\section*{The quantum virial theorem from dilation}

\subsection*{Premises}

\textbf{Student.} The virial theorem equates twice the mean kinetic energy of a bound state with the mean of $\mathbf r\cdot\nabla V$. For a particle in a box the potential vanishes inside, yet the kinetic energy is positive. Either the theorem is false or a premise is missing.

\textbf{Lecturer.} The missing premise is that no wall is present, and we shall derive the term that a wall adds. Take $N$ nonrelativistic particles of masses $m_i$ in $D$ dimensions. Collect their positions in one vector $x=(\mathbf r_1,\dots,\mathbf r_N)$ with $n=ND$ components, and define
\begin{equation}
H=T+V,\qquad T=-\sum_i\frac{\hbar^2}{2m_i}\nabla_i^2,\qquad W=x\cdot\nabla V=\sum_i\mathbf r_i\cdot\nabla_iV .
\end{equation}
The potential $V(x)$ is real, independent of time and spin, and differentiable apart from a set of measure zero. Either the particles range over all space, or hard walls confine each of them to a bounded region $B$.

\textbf{Student.} Which wave functions do you allow? At a cusp the second derivative is singular.

\textbf{Lecturer.} I define kinetic matrix elements with first derivatives:
\begin{equation}
\langle\phi|T|\chi\rangle=\sum_i\frac{\hbar^2}{2m_i}\int\nabla_i\phi^*\cdot\nabla_i\chi\,d^nx .
\end{equation}
Call a function admissible if it vanishes on any walls and has a finite energy norm. With a fixed positive energy $\epsilon$, that norm is given by
\begin{equation}
\|\phi\|_{\rm en}^2=\epsilon\langle\phi|\phi\rangle+\langle\phi|T|\phi\rangle+\int|V|\,|\phi|^2\,d^nx .
\end{equation}
The first premise is that $\psi$ is a normalised admissible eigenstate, in the sense that
\begin{equation}\label{eigen}
\langle\phi|H|\psi\rangle=E\langle\phi|\psi\rangle
\end{equation}
for every admissible $\phi$. The state may be excited or degenerate. Brackets such as $\langle T\rangle$ denote means in $\psi$.

\subsection*{Stationarity under dilation}

\textbf{Lecturer.} For $s>0$ define the dilated function
\begin{equation}
\phi_s(x)=s^{-n/2}\phi(x/s).
\end{equation}
It is $s$ times as wide as $\phi$. All particles are scaled alike, so any exchange symmetry is kept. In each integral substitute $x=sx'$. The volume element supplies $s^n$, which cancels the two prefactors, each gradient supplies $1/s$, and $V(x)$ becomes $V(sx')$. Hence
\begin{equation}\label{scale}
\langle\phi_s|\chi_s\rangle=\langle\phi|\chi\rangle,\qquad
\langle\phi_s|H|\chi_s\rangle=\langle\phi|H_s|\chi\rangle,\qquad
H_s=\frac{T}{s^2}+V(sx).
\end{equation}

\textbf{Student.} The chain rule gives $\partial_sV(sx)=W$ at $s=1$, point by point. That does not let you differentiate under an integral.

\textbf{Lecturer.} That is the second premise, a regularity condition on $V$. For $s$ near 1, the potentials $V(sx)$ and $V(x)$ admit the same functions; in all space, $\psi_s\to\psi$ in the energy norm as $s\to1$; and
\begin{equation}\label{reg}
\lim_{s\to1}\Big\langle u_s\Big|\frac{V(sx)-V(x)}{s-1}\Big|\psi\Big\rangle=\langle W\rangle
\end{equation}
for any family $u_s$ that tends to $\psi$ in that norm. I shall verify all three parts for homogeneous potentials.

Begin without walls. By \eqref{scale} and \eqref{reg}, the mean energy of the dilated eigenstate and its slope are
\begin{equation}\label{slope}
\mathcal E(s)=\frac{\langle T\rangle}{s^2}+\langle V(sx)\rangle,\qquad
\mathcal E'(1)=-2\langle T\rangle+\langle W\rangle .
\end{equation}

\textbf{Student.} For the ground state $\mathcal E$ has a minimum at $s=1$, so the slope vanishes. An excited state does not minimise the energy.

\textbf{Lecturer.} It makes the energy stationary, which suffices. Write $\psi_s=\psi+\delta$ and expand $\langle\psi_s|H-E|\psi_s\rangle$. Every term containing $\psi$ vanishes by \eqref{eigen} or its complex conjugate, leaving
\begin{equation}
\mathcal E(s)-E=\langle\delta|H-E|\delta\rangle .
\end{equation}
The right side is bounded in magnitude by a constant times $\|\delta\|_{\rm en}^2$. If $\|\delta\|_{\rm en}$ is of order $|s-1|$, the energy changes at second order, so $\mathcal E'(1)=0$ and
\begin{equation}\label{virial}
2\langle T\rangle=\langle W\rangle=\Big\langle\sum_i\mathbf r_i\cdot\nabla_iV\Big\rangle .
\end{equation}
This is the virial theorem.

\textbf{Student.} You slipped in another ``if''. Your premise says that $\delta$ tends to zero, and says nothing about how fast.

\textbf{Lecturer.} Then let us remove that condition. Suppose that $H_s$ has a normalised admissible eigenstate $u_s$ with eigenvalue $E(s)$, and that $u_s\to\psi$ in the energy norm. Test the eigenvalue equation of $\psi$ with $u_s$, and that of $u_s$ with $\psi$. After conjugating the second we have
\begin{equation}
\langle u_s|H|\psi\rangle=E\langle u_s|\psi\rangle,\qquad
\langle u_s|H_s|\psi\rangle=E(s)\langle u_s|\psi\rangle .
\end{equation}
Subtract and divide by $s-1$:
\begin{equation}
\frac{E(s)-E}{s-1}\langle u_s|\psi\rangle
=\frac{s^{-2}-1}{s-1}\langle u_s|T|\psi\rangle
+\Big\langle u_s\Big|\frac{V(sx)-V(x)}{s-1}\Big|\psi\Big\rangle .
\end{equation}
By the Cauchy--Schwarz inequality, convergence in the energy norm gives $\langle u_s|\psi\rangle\to1$ and $\langle u_s|T|\psi\rangle\to\langle T\rangle$. The coefficient of the kinetic term tends to $-2$, and the last term is covered by \eqref{reg}. So the derivative of $E(s)$ exists at $s=1$ and equals
\begin{equation}\label{master}
E'(1)=-2\langle T\rangle+\langle W\rangle .
\end{equation}
No wave function has been differentiated with respect to $s$, and the argument holds with or without walls.

\textbf{Student.} Provided that such a family $u_s$ exists.

\textbf{Lecturer.} In all space we can write it down: $u_s=\psi_{1/s}$. For any admissible $\phi$, equations \eqref{scale} and \eqref{eigen} give
\begin{equation}
\langle\phi|H_s|\psi_{1/s}\rangle=\langle\phi_s|H|\psi\rangle
=E\langle\phi_s|\psi\rangle=E\langle\phi|\psi_{1/s}\rangle .
\end{equation}
Thus $E(s)=E$ for every $s$ near 1, the left side of \eqref{master} is zero, and \eqref{virial} follows from the two premises.

\subsection*{Homogeneous potentials}

\textbf{Student.} You still owe me a potential that satisfies the second premise.

\textbf{Lecturer.} Let $V$ be homogeneous of degree $k$, meaning $V(sx)=s^kV(x)$. Differentiating at $s=1$ gives Euler's relation $W=kV$. A positive constant factor does not change which functions are admissible. The quotient in \eqref{reg} is $V$ times $(s^k-1)/(s-1)$, which tends to $k$, while $\langle u_s|V|\psi\rangle\to\langle V\rangle$ by Cauchy--Schwarz. Finally,
\begin{equation}
\nabla\psi_s=s^{-1}(\nabla\psi)_s,\qquad
|V|^{1/2}\psi_s=s^{k/2}\big(|V|^{1/2}\psi\big)_s .
\end{equation}
The dilation of a square-integrable function depends continuously on $s$ in the mean-square sense. Applied to $\psi$, $\nabla\psi$ and $|V|^{1/2}\psi$, this gives $\psi_s\to\psi$ in the energy norm.

Without walls we therefore have two linear equations, $2\langle T\rangle=k\langle V\rangle$ and $\langle T\rangle+\langle V\rangle=E$. For $k\ne-2$ their solution is
\begin{equation}\label{homog}
\langle T\rangle=\frac{k}{k+2}\,E,\qquad \langle V\rangle=\frac{2}{k+2}\,E .
\end{equation}
For an oscillator, $k=2$, each mean is $E/2$. For Coulomb forces, $k=-1$, we get $\langle T\rangle=-E$ and $\langle V\rangle=2E$.

\textbf{Student.} I can add a constant to $V$ and change $E$ without changing $\langle T\rangle$. And at $k=-2$ you divide by zero.

\textbf{Lecturer.} For $k\ne0$ an added constant destroys homogeneity, so the condition $V(sx)=s^kV(x)$ fixes the zero of energy in \eqref{homog}. Equation \eqref{virial} is unaffected by the constant. At $k=-2$ the two linear equations read $\langle T\rangle+\langle V\rangle=0$ and $\langle T\rangle+\langle V\rangle=E$, so no admissible eigenstate has $E\ne0$. For the other degrees, note that $\langle T\rangle>0$, because a normalised function cannot be constant over all space. Then \eqref{homog} forces $E>0$ for $k>0$ and $E<0$ for $-2<k<0$.

\subsection*{Hard walls}

\textbf{Student.} Now my box. Which step fails there?

\textbf{Lecturer.} The choice $u_s=\psi_{1/s}$. That function vanishes on the boundary of a rescaled region, so it belongs to a different box. Equation \eqref{scale} now says that $H$ in the dilated box $sB$ has the same eigenvalues as $H_s$ in the original box $B$. So $E(s)$ is the energy level when the walls are moved and the potential $V$ is held fixed.

For walls I add a third premise: the level can be followed continuously. That is, the box $sB$ has a normalised eigenstate which, mapped back onto $B$ by the dilation $1/s$, tends to $\psi$ in the energy norm. This supplies $u_s$, and \eqref{master} applies.

Let $\Omega$ be the volume of $B$. The volume of $sB$ is $s^D\Omega$, with derivative $D\Omega$ at $s=1$. Define the pressure of the level under this uniform dilation by
\begin{equation}
P=-\frac{dE}{d\Omega},\qquad\text{so that}\qquad E'(1)=-DP\Omega .
\end{equation}
Inserting this in \eqref{master} gives
\begin{equation}\label{wall}
2\langle T\rangle-\langle W\rangle=DP\Omega .
\end{equation}
For a homogeneous potential, eliminating $\langle V\rangle=E-\langle T\rangle$ gives
\begin{equation}
(k+2)\langle T\rangle=kE+DP\Omega .
\end{equation}

\textbf{Student.} There are $ND$ coordinates, so why is the factor $D$? And different deformations can produce the same change of volume.

\textbf{Lecturer.} The factor is $D$ because $\Omega$ is the volume of the physical box, which all the particles share. The particle number enters through $E$. The deformation is part of the definition of $P$: the shape is fixed, and the centre of dilation is the origin used in $W$.

For your box take one particle of mass $m$ in $0<z<L$ with $V=0$. The states and levels are
\begin{equation}\label{box}
\psi=\sqrt{\frac2L}\sin\frac{j\pi z}{L},\qquad E=\frac{\hbar^2\pi^2j^2}{2mL^2},\qquad j=1,2,\dots
\end{equation}
Here $D=1$ and $\Omega=L$, so $DP\Omega=-L\,dE/dL=2E=2\langle T\rangle$, as \eqref{wall} requires.

\subsection*{The commutator form}

\textbf{Student.} I have a shorter proof that contradicts yours. In an eigenstate the mean of $[H,G]$ is zero for any $G$, since $H$ gives $E$ on either side. Take $G=x\cdot p$ with $p=-i\hbar\nabla$, and no wall term appears.

\textbf{Lecturer.} Let us compute that commutator. For one coordinate $z$, the product rule gives $\partial_z^2(z\partial_z\phi)-z\partial_z(\partial_z^2\phi)=2\partial_z^2\phi$. Likewise $V\,x\cdot\nabla\phi-x\cdot\nabla(V\phi)=-W\phi$. Summing over coordinates,
\begin{equation}\label{comm}
[H,x\cdot\nabla]=2T-W,\qquad [H,x\cdot p]=-i\hbar\,(2T-W).
\end{equation}
This is dilation again, because $\partial_s\psi_s=-(x\cdot\nabla+n/2)\psi$ at $s=1$, and the constant $n/2$ commutes with $H$. Put $f=x\cdot\nabla\psi$. Applying \eqref{comm} to the eigenstate and multiplying by $\psi^*$ gives
\begin{equation}\label{move}
2\langle T\rangle-\langle W\rangle=\int\psi^*(H-E)f\,d^nx .
\end{equation}
If $f$ lies in the domain on which $H$ is self-adjoint, you may move $H$ onto $\psi^*$, the integral vanishes, and you recover \eqref{virial}. But that domain requires a function to vanish on the walls, and $f$ need not.

\textbf{Student.} Then moving $H$ must leave a surface term.

\textbf{Lecturer.} Take one particle, a piecewise smooth wall with outward unit normal $\boldsymbol\nu$, and $\psi$ regular enough for Green's second identity. Since $(H-E)\psi^*=0$ inside, \eqref{move} becomes
\begin{equation}
2\langle T\rangle-\langle W\rangle=-\frac{\hbar^2}{2m}\oint\big(\psi^*\partial_\nu f-f\,\partial_\nu\psi^*\big)\,dA .
\end{equation}
On the wall $\psi=0$, so the first term drops out and the gradient of $\psi$ points along the normal. Hence $f=(\mathbf r\cdot\boldsymbol\nu)\,\partial_\nu\psi$ there, and comparison with \eqref{wall} gives
\begin{equation}\label{surface}
DP\Omega=\frac{\hbar^2}{2m}\oint(\mathbf r\cdot\boldsymbol\nu)\,|\partial_\nu\psi|^2\,dA .
\end{equation}
For the states \eqref{box}, the end $z=0$ contributes nothing. The end $z=L$ contributes $(\hbar^2/2m)\,L\,(2/L)(j\pi/L)^2=2E$, which is the term your proof lost.

\subsection*{Two electrons: H$^-$ and Li$^+$}

\textbf{Student.} Now take two electrons around a nucleus, without walls. Their repulsion depends on their separation, not on the distance from the origin. Does it not spoil $\langle T\rangle=-E$?

\textbf{Lecturer.} It does not, because both positions are scaled together. Take a fixed point nucleus of charge number $Z$, with $Z=1$ for H$^-$ and $Z=3$ for Li$^+$. Measure lengths in Bohr radii and energies in hartrees. With $r_{12}=|\mathbf r_1-\mathbf r_2|$,
\begin{equation}
H=-\frac12\nabla_1^2-\frac12\nabla_2^2-\frac Z{r_1}-\frac Z{r_2}+\frac1{r_{12}} .
\end{equation}
Since $|s\mathbf r_1-s\mathbf r_2|=sr_{12}$, the whole potential has degree $-1$. Hardy's inequality in three dimensions, $\int|\phi|^2r^{-2}\,d^3r\le4\int|\nabla\phi|^2\,d^3r$, holds about any centre. With Cauchy--Schwarz it makes each Coulomb mean finite for a normalised function of finite kinetic energy. So every such eigenstate obeys
\begin{equation}\label{coul}
\langle T\rangle=-E,\qquad
\Big\langle-\frac Z{r_1}-\frac Z{r_2}+\frac1{r_{12}}\Big\rangle=2E .
\end{equation}

\textbf{Student.} You have not shown that these ions have a bound state, and you do not know $E$.

\textbf{Lecturer.} A trial function will prove existence and bound $E$. By the Hunziker--van Winter--Zhislin theorem, the continuum of this Hamiltonian begins at $-Z^2/2$, the ground energy with one electron removed. By the variational principle, a trial energy below that threshold implies a bound ground state, whose energy $E_0$ is at most the trial energy.

Use the normalised orbitals $g_a(r)=(a^3/\pi)^{1/2}e^{-ar}$ and a spin singlet with spatial part
\begin{equation}
\Phi=\frac{g_a(r_1)g_b(r_2)+g_b(r_1)g_a(r_2)}{\sqrt{2(1+S^2)}},\qquad S=\langle g_a|g_b\rangle .
\end{equation}
Dilation will set the overall size, so I fix $a+b=2$ and describe the shape by $q=ab$. Thus $a=1+\sqrt{1-q}$ and $b=1-\sqrt{1-q}$, with $0<q\le1$.

Then $g_ag_b=q^{3/2}g_1^2$, so $S=q^{3/2}$. A one-electron operator $o$, summed over both electrons, has the mean $(o_{aa}+o_{bb}+2So_{ab})/(1+S^2)$. Because $\nabla g_a\cdot\nabla g_b=ab\,g_ag_b$, the three kinetic elements are $a^2/2$, $b^2/2$ and $qS/2$. The three elements of $1/r$ are $a$, $b$ and $S$. With $a^2+b^2=4-2q$ we obtain
\begin{equation}
\tau(q)=\langle\Phi|T|\Phi\rangle=\frac{2-q+q^4}{1+q^3},\qquad
\Big\langle\Phi\Big|\frac1{r_1}+\frac1{r_2}\Big|\Phi\Big\rangle=2 .
\end{equation}

\textbf{Student.} That leaves the repulsion, which does not factorise.

\textbf{Lecturer.} Its mean is $(J+K)/(1+S^2)$. Here $J$ is the Coulomb energy between the densities $g_a^2$ and $g_b^2$, and $K$ is that between two copies of $g_ag_b$. By the shell theorem, the density $g_a^2$ produces the potential
\begin{equation}
v_a(r)=\frac{4a^3}{r}\int_0^ry^2e^{-2ay}\,dy+4a^3\int_r^\infty ye^{-2ay}\,dy
=\frac1r-\Big(a+\frac1r\Big)e^{-2ar}.
\end{equation}
Averaging it over $g_b^2$ gives
\begin{equation}
J=b-\frac{ab^3}{(a+b)^3}-\frac{b^3}{(a+b)^2}
=\frac{ab\,(a^2+3ab+b^2)}{(a+b)^3}=\frac{q(4+q)}8 .
\end{equation}
At $a=b=1$ this is $5/8$. Since $g_ag_b=Sg_1^2$, it follows that $K=5S^2/8=5q^3/8$. The total potential energy of $\Phi$ is therefore $-U$, where
\begin{equation}
U(q)=2Z-\frac{q\,(4+q+5q^2)}{8\,(1+q^3)} .
\end{equation}
The fraction is less than $10/8$, so $U>0$ for both ions.

Now dilate. By \eqref{scale}, the function $\Phi_s$ has kinetic, potential and total energies
\begin{equation}\label{trial}
T_\Phi=\frac{\tau}{s^2},\qquad V_\Phi=-\frac Us,\qquad \mathcal E=T_\Phi+V_\Phi .
\end{equation}
The slope obeys $s\,d\mathcal E/ds=-(2T_\Phi+V_\Phi)$. It changes sign once, from negative to positive, at the minimum
\begin{equation}\label{best}
s_*=\frac{2\tau}{U},\qquad \mathcal E_*=-\frac{U^2}{4\tau},
\end{equation}
where $T_\Phi=-\mathcal E_*$ and $V_\Phi=2\mathcal E_*$.

\subsection*{Numerical illustration}

\textbf{Lecturer.} For each ion I evaluate \eqref{trial} in three stages. The first puts both electrons in the orbital of the bare nucleus, so $q=1$ and $s=1/Z$. The second keeps $q=1$ and uses $s_*$, which gives $1/s_*=Z-5/16$ and $\mathcal E_*=-(Z-5/16)^2$. The third also minimises \eqref{best} numerically over $1/2\le q\le1$. Energies are in hartrees.

\begin{center}
\begin{tabular}{lccccccc}
\hline
Ion & Stage & $q$ & $s$ & $T_\Phi$ & $V_\Phi$ & $\mathcal E$ & $-V_\Phi/T_\Phi$\\
\hline
H$^-$ & 1 & 1 & 1.0000 & 1.0000 & $-1.3750$ & $-0.3750$ & 1.375\\
H$^-$ & 2 & 1 & 1.4545 & 0.4727 & $-0.9453$ & $-0.4727$ & 2.000\\
H$^-$ & 3 & 0.673 & 1.5123 & 0.5133 & $-1.0266$ & $-0.5133$ & 2.000\\
Li$^+$ & 1 & 1 & 0.3333 & 9.0000 & $-16.1250$ & $-7.1250$ & 1.792\\
Li$^+$ & 2 & 1 & 0.3721 & 7.2227 & $-14.4453$ & $-7.2227$ & 2.000\\
Li$^+$ & 3 & 0.949 & 0.3722 & 7.2487 & $-14.4975$ & $-7.2487$ & 2.000\\
\hline
\end{tabular}
\end{center}

At stage 1 the last column is below 2, so by \eqref{coul} neither function is an eigenstate. There $2T_\Phi+V_\Phi>0$, and expanding the function lowers its energy.

\textbf{Student.} At stage 2 the ratio is already 2. Yet the H$^-$ energy, $-0.4727$, lies above the threshold $-1/2$. That function satisfies the virial relation and cannot even show that the ion is bound.

\textbf{Lecturer.} Correct: the relation is necessary for an eigenstate, but it is not sufficient. It expresses stationarity under one variation, and \eqref{best} enforces it for every shape $q$. Stage 3 changes the shape. The orbital exponents $a/s_*$ and $b/s_*$ become 1.039 and 0.283 for H$^-$, and 3.295 and 2.079 for Li$^+$. The energies now lie below the thresholds $-1/2$ and $-9/2$, so both ions have bound ground states. To the figures shown, removing an electron costs at least 0.362 eV for H$^-$ and at least 74.8 eV for Li$^+$ with this Hamiltonian.

The plot below shows the H$^-$ trial energy $\mathcal E$ against the dilation factor $s$ for the two shapes $q=1$ and $q=0.673$, with the three stages marked. Stage 1 sits on a slope, while stages 2 and 3 sit at the minima, $s=1.4545$ and $s=1.5123$, where $2T_\Phi+V_\Phi=0$. Both minima satisfy the virial relation, but only the curve with unequal orbitals dips below the threshold $-1/2$.

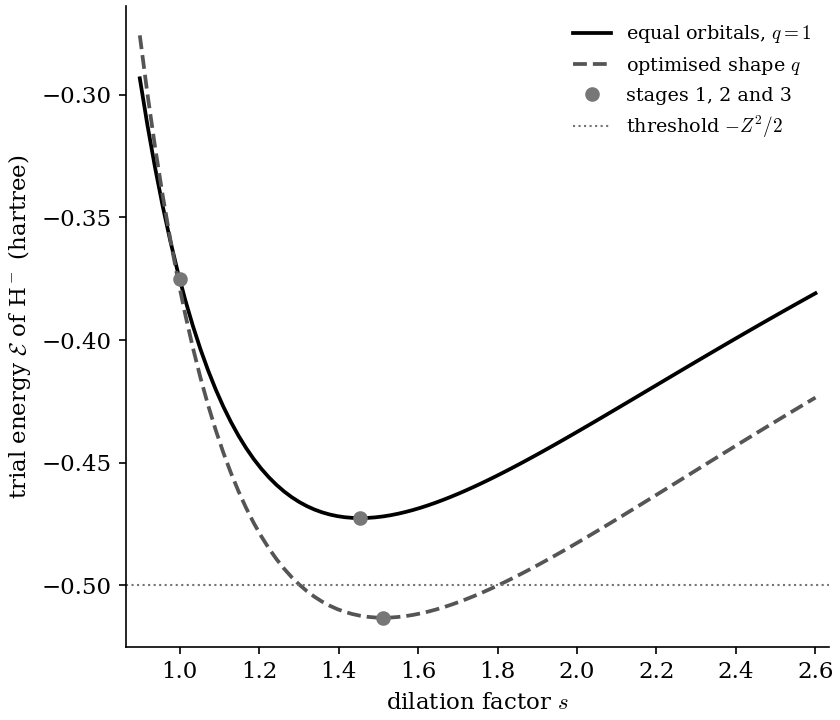

\textbf{Student.} The variational principle bounds the total energy. It gives me no bound on the kinetic energy of the true ground state.

\textbf{Lecturer.} Combined with the virial theorem it does. That state obeys \eqref{coul}, so $\langle T\rangle=-E_0\ge-\mathcal E_*$. For the other side, the Hamiltonian without repulsion has lowest energy $-Z^2$, and the mean repulsion is positive, so $E_0>-Z^2$. In hartrees, to the figures shown,
\begin{equation}
0.5133\le\langle T\rangle_{\mathrm H^-}<1,\qquad
7.2487\le\langle T\rangle_{\mathrm{Li}^+}<9,
\end{equation}
and in each ion $\langle V\rangle=-2\langle T\rangle$. By \eqref{homog}, the upper limit $Z^2$ is the ground-state kinetic energy without repulsion. Switching on the repulsion therefore raises the ground-state energy of each ion by $E_0+Z^2$ and lowers its kinetic energy by the same amount.